# The first-order valence transition in the mean-field Falicov–Kimball model

**Student:** Heating should promote electrons from a localized shell into a band a few at a time. Why would the valence jump?

**Lecturer:** It can jump if each promotion makes the next one cheaper. We can derive the condition from four premises.

1. **Sites.** The lattice is rigid, infinitely large and at a temperature $T>0$. Site $i$ is either unpromoted ($\nu_i=0$, with $g_0$ degenerate states) or has given one f electron to the band ($\nu_i=1$, with $g_1$ degenerate states). The f shell and the band do not hybridize, and the total electron number is fixed. Thus $n=\langle\nu_i\rangle$ is both the number of promoted electrons per site and the rise in mean valence.
2. **Band.** The density of states $\rho$ per site, counting both spins, is constant. The band edges are taken so far from the Fermi level that integrals over differences of Fermi functions extend to $\pm\infty$. Energies are measured from the Fermi level at $n=0$, where the band holds $N_0$ electrons per site.
3. **Interaction.** An f electron and a band electron on the same site repel each other with energy $G>0$. Equivalently, the hole left by a promotion attracts band electrons with energy $-G$.
4. **Mean field.** We minimize $\langle H\rangle-TS$ over uniform product states: independent, statistically identical sites times a free Fermi gas.

With $N_i$ the number of band electrons on site $i$, the Hamiltonian is

$$H=\sum_{\mathbf k\sigma}\varepsilon_{\mathbf k}\,c^\dagger_{\mathbf k\sigma}c_{\mathbf k\sigma}+E\sum_i\nu_i-G\sum_i\nu_i\,(N_i-N_0).$$

Here $E$ is the cost of moving one f electron to the Fermi level, including the attraction $-GN_0$ of its hole to the electrons already present.

## The free energy

**Student:** The hole sees the extra electrons, and the electrons see the holes. Doesn't that give $-Gn^2$ twice?

**Lecturer:** The Hamiltonian counts each pair once. In a product state the average factorizes, and charge conservation gives $\langle N_i\rangle-N_0=n$. The last two terms therefore contribute $En-Gn^2$ per site. Your factor of two appears in the derivative, $-2Gn$, because the hole level and the band each shift by $-Gn$.

**Student:** For the band I would fill states up to $n/\rho$ and get $n^2/(2\rho)$. But that is a zero-temperature argument, and we want a thermal transition.

**Lecturer:** Then do it at finite temperature. With $f(\varepsilon)=1/(e^{\varepsilon/k_BT}+1)$ and chemical potential $\mu$ for the free gas,

$$n=\rho\int_{-\infty}^{\infty}\left[f(\varepsilon-\mu)-f(\varepsilon)\right]d\varepsilon .$$

The right side vanishes at $\mu=0$, and its derivative with respect to $\mu$ is $\rho\,[f(-\infty)-f(\infty)]=\rho$. Hence $n=\rho\mu$ at every temperature. The derivative of the band free energy with respect to $n$ is $\mu=n/\rho$, so that free energy is $n^2/(2\rho)$ plus a function of $T$ alone. Under premise 2 the band entropy is therefore independent of $n$.

**Student:** So the entropy that matters sits on the sites.

**Lecturer:** Yes, and at given $n$ it is largest when degenerate states are equally likely. Each unpromoted state then has probability $(1-n)/g_0$ and each promoted state $n/g_1$, so the entropy of a site is

$$s=-k_B\left[(1-n)\ln\frac{1-n}{g_0}+n\ln\frac{n}{g_1}\right].$$

Add the three contributions and drop the terms independent of $n$, among them $-k_BT\ln g_0$. The free energy per site is

$$F=En+\frac{n^2}{2\rho}-Gn^2+k_BT\left[n\ln n+(1-n)\ln(1-n)-n\ln\frac{g_1}{g_0}\right].\tag{1}$$

## When a jump is possible

**Student:** I see two quadratic terms of opposite sign. Is it just a question of which one wins?

**Lecturer:** That is the first condition. Define

$$A=G-\frac{1}{2\rho},\qquad r=\frac{g_1}{g_0},\qquad h=E-A-k_BT\ln r .$$

Using $-An^2=-An+An(1-n)$, we can write (1) as

$$F=hn+W(n),\qquad W(n)=An(1-n)+k_BT\left[n\ln n+(1-n)\ln(1-n)\right].\tag{2}$$

The function $W$ is symmetric under $n\to1-n$, and $h$ tilts it. The derivatives with respect to $n$ are

$$F'=h+A(1-2n)+k_BT\ln\frac{n}{1-n},\qquad F''=-2A+\frac{k_BT}{n(1-n)}.\tag{3}$$

Since $F'$ tends to $-\infty$ at $n=0$ and to $+\infty$ at $n=1$, the minimum lies inside the interval. The curvature is smallest at $n=1/2$, where it equals $4k_BT-2A$. If this is positive or zero, $F$ is strictly convex, and its single minimum moves continuously with $E$ and $T$. A jump therefore requires $2k_BT<A$, which means

$$2G>\frac1\rho\qquad\text{and}\qquad T<T_c,\qquad k_BT_c=\frac A2=\frac G2-\frac{1}{4\rho}.\tag{4}$$

The first inequality says that the energy cost of the next promotion, $E+n/\rho-2Gn$, falls as $n$ grows.

## Where the jump occurs

**Student:** Negative curvature shows an instability, but it doesn't locate the transition. Don't we need a common tangent, as for a liquid and its vapour?

**Lecturer:** The tangent must be horizontal, because $n$ is not conserved. Every value of $n$ has the same total number of electrons, so we compare values of $F$ directly.

Start with $h=0$ and put $n=(1+m)/2$. The logarithm in (3) becomes $2\operatorname{artanh}m$, and $F'=0$ reads $Am=2k_BT\operatorname{artanh}m$, or

$$m=\tanh\left(\frac{T_c}{T}\,m\right).\tag{5}$$

One root is $m=0$, a maximum of $F$ below $T_c$. The others satisfy

$$\frac{T_c}{T}=\frac{\operatorname{artanh}m}{m}=1+\frac{m^2}{3}+\frac{m^4}{5}+\dots$$

The series rises monotonically from 1 to infinity as $m$ goes from 0 to 1. For $T<T_c$ there is thus one pair of roots $\pm m_0$. They give two minima $n_\pm=(1\pm m_0)/2$, equally deep by the symmetry of $W$.

**Student:** That shows coexistence at $h=0$. It doesn't exclude another jump at some other tilt.

**Lecturer:** Take $h>0$. Any $n>n_-$ has a larger $hn$ than $n_-$ and no smaller $W$, so the global minimum lies at $n\le n_-$. Now $W'$ vanishes at both $n_-$ and $1/2$, so by Rolle's theorem the single zero of $F''=W''$ below $1/2$ lies between them. Hence $F$ is strictly convex for $n\le n_-$. Its minimum there is unique, varies continuously, and tends to $n_-$ as $h\to0$.

For $h<0$ the mirror argument puts the minimum at $n\ge n_+$. The equilibrium occupation therefore jumps at $h=0$ and nowhere else, by $\Delta n=n_+-n_-=m_0$. Written out, the coexistence line $h=0$ is

$$E+\frac{1}{2\rho}-G=k_BT\ln\frac{g_1}{g_0},\qquad T<T_c.\tag{6}$$

The series gives $m_0^2\simeq3(T_c/T-1)$ to leading order as $T\to T_c$. The jump thus shrinks to zero, and the line ends in a critical point at $T=T_c$, $n=1/2$.

**Student:** Then any system with $2G>1/\rho$ jumps when I heat it?

**Lecturer:** No, because at fixed $E$ it must also cross the line below the end point. For $r>1$, the tilt vanishes at

$$T_v=\frac{E-A}{k_B\ln r},$$

and $0<T_v<T_c$ is equivalent to

$$A<E<A\left(1+\tfrac12\ln r\right).\tag{7}$$

For $E\le A$ the tilt is negative at every $T>0$, and the system stays on the promoted side. For $E$ at or above the upper bound, $n$ passes through $1/2$ continuously. Inside the window, heating through $T_v$ raises the valence abruptly by $m_0$.

## Entropy and latent heat

**Student:** I would guess an entropy jump of $k_B\ln r$ per site, but the mixing entropy must spoil that.

**Lecturer:** The mixing entropy is the same at $n_+$ and at $n_-=1-n_+$, so it cancels, as does the band entropy. What remains of $s$ is the term $k_Bn\ln r$. The entropy jump and latent heat per site are

$$\Delta s=m_0\,k_B\ln r,\qquad \ell=T_v\,\Delta s=m_0\,(E-A).\tag{8}$$

Your guess is the limit $T_v/T_c\to0$, in which $m_0\to1$. As a check, the energy $En-An^2$ changes by $m_0[E-A(n_++n_-)]$, which equals $\ell$ because $n_++n_-=1$.

## The line in a magnetic field

**Student:** A magnetic field lifts the degeneracy that drives all this. Must we start again?

**Lecturer:** We need one more premise. Let the unpromoted state be a singlet with no field dependence. Let the promoted state be a single multiplet of angular momentum $J$, unsplit at zero field, so that $r=2J+1$. In a field $B$ its levels shift by $g_J\mu_BBM$, with Landé factor $g_J$ and $M=-J,\dots,J$. The field acts on the band through the spins alone.

The two spin halves of the band shift oppositely, so

$$n=\tfrac12\rho(\mu-\mu_BB)+\tfrac12\rho(\mu+\mu_BB)=\rho\mu$$

as before. Within the multiplet, Boltzmann weights minimize the free energy, which replaces $-k_BT\ln r$ by $-k_BT\ln Z$, where

$$Z(x)=\sum_{M=-J}^{J}e^{-Mx}=\frac{\sinh[(2J+1)x/2]}{\sinh(x/2)},\qquad x=\frac{g_J\mu_BB}{k_BT}.$$

The field changes the tilt and leaves $W$ alone. Equations (4) and (5) stand, and coexistence now requires

$$E-A=k_BT\ln Z(x).\tag{9}$$

As $T\to0$ at fixed field, $\ln Z\to Jx$, so the line reaches zero temperature at

$$B_0=\frac{E-A}{g_J\mu_BJ}=\frac{k_BT_v\ln r}{g_J\mu_BJ}.\tag{10}$$

With $t=T/T_v$ and $b=B/B_0$, equation (9) and the definition of $x$ give the whole line in parametric form:

$$t=\frac{\ln r}{\ln Z(x)},\qquad b=\frac{Jx}{\ln Z(x)},\qquad 0\le x<\infty.\tag{11}$$

Because $Z$ increases with $x$, the line stays at $T\le T_v$. Under condition (7) the transition is therefore first order along all of it.

**Student:** It runs from $(t,b)=(1,0)$ to $(0,1)$. Isn't it simply the ellipse $(T/T_v)^2+(B/B_0)^2=1$?

**Lecturer:** Compare the two at small field. Over the multiplet, $M$ averages to zero and $M^2$ to $J(J+1)/3$, so $\ln Z=\ln r+J(J+1)x^2/6+O(x^4)$. Inserting $x\simeq b\ln r/J$ into (11) gives

$$t=1-\kappa b^2+O(b^4),\qquad \kappa=\frac{(J+1)\ln(2J+1)}{6J}.\tag{12}$$

The ellipse has $1/2$ in place of $\kappa$. To compare the whole curves, use the distance from the origin in the scaled plane,

$$d(x)=\sqrt{t^2+b^2}=\frac{\sqrt{(\ln r)^2+J^2x^2}}{\ln Z(x)},$$

which would equal 1 on the ellipse. Both $\kappa$ and $d(x)$ are fixed by $J$, whatever the values of $E$, $G$ and $\rho$. Equations (1) to (8) hold under the four premises, and (9) to (12) under the added premise about the multiplet and the field.

## A numerical illustration

**Student:** What does this give for something like YbInCu₄?

**Lecturer:** Take a model ytterbium lattice with assumed parameters, so that the results belong to the model and not to the compound. Assume a closed f shell for the unpromoted site, and one f hole with $L=3$, $S=1/2$, $J=7/2$ for the promoted site. Then $r=8$, and Landé's formula with a spin $g$ factor of 2 gives $g_J=8/7$. Assume further $\rho$ = 2 states per eV and site, $G$ = 0.26 eV, and a zero-field transition at $T_v$ = 42 K.

These values give $A$ = 10 meV, which is positive, and $T_c$ = 58.0 K, which lies above $T_v$. Equation (6) fixes $E$ = 17.5 meV, inside the window (7) that runs from 10 to 20.4 meV.

At $T_v$, equation (5) gives $m_0$ = 0.805, so the occupation jumps from 0.098 to 0.902. By (8), the entropy jump per mole of sites is $m_0R\ln8$ = 13.9 J/(mol K), with $R$ the gas constant, compared with $R\ln8$ = 17.3 J/(mol K). The latent heat is 584 J/mol.

Temperature is varied in the plot, which shows the occupation $n$ that minimizes (1) for four values of $E$, with $A$ = 10 meV and $r=8$ held fixed. For the model's $E$ = 17.5 meV the occupation jumps at $T_v$, while at the upper edge of the window (7), 20.4 meV, the jump has shrunk to a vertical tangent at $T_c$. Above the window, at 25 meV, $n$ rises smoothly, and at the lower edge, $E=A$, the system stays on the promoted side throughout.

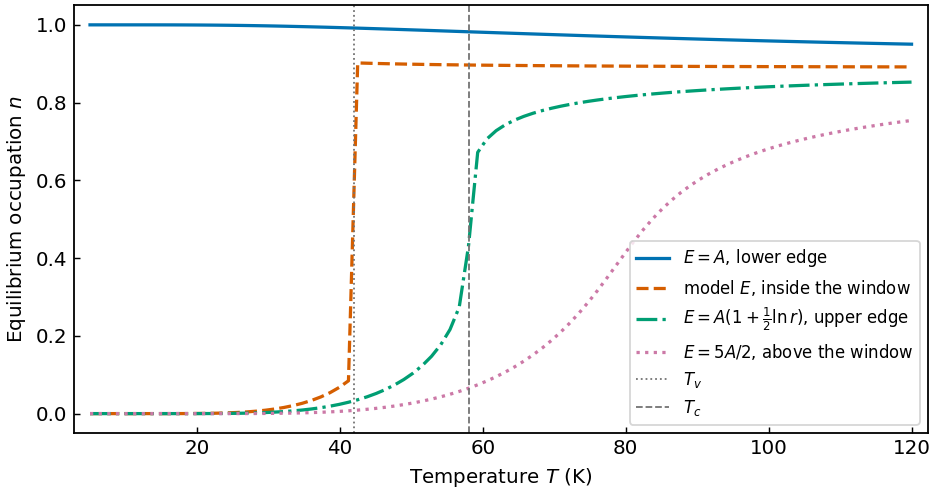

**Student:** And how far is its field–temperature line from the ellipse?

**Lecturer:** Equation (10) gives $B_0$ = 32.5 T. The small-field coefficient is $\kappa$ = 0.446 instead of $1/2$, so the line is not an ellipse. Numerical maximization shows, however, that $d$ exceeds 1 by at most 2.9 percent, at $x$ = 1.0. Solving (11) for the temperature and then (5) for the jump gives:

| $B$ (T) | $T$ from (11) (K) | $T$ on the ellipse (K) | $\Delta n$ |
|---|---|---|---|
| 0 | 42.0 | 42.0 | 0.805 |
| 10 | 40.2 | 40.0 | 0.836 |
| 20 | 34.1 | 33.1 | 0.915 |
| 30 | 19.0 | 16.2 | 0.995 |

At each of the three nonzero fields the model's transition lies above the ellipse. The valence jump grows with the field, because the field lowers the transition temperature while $T_c$ stays fixed.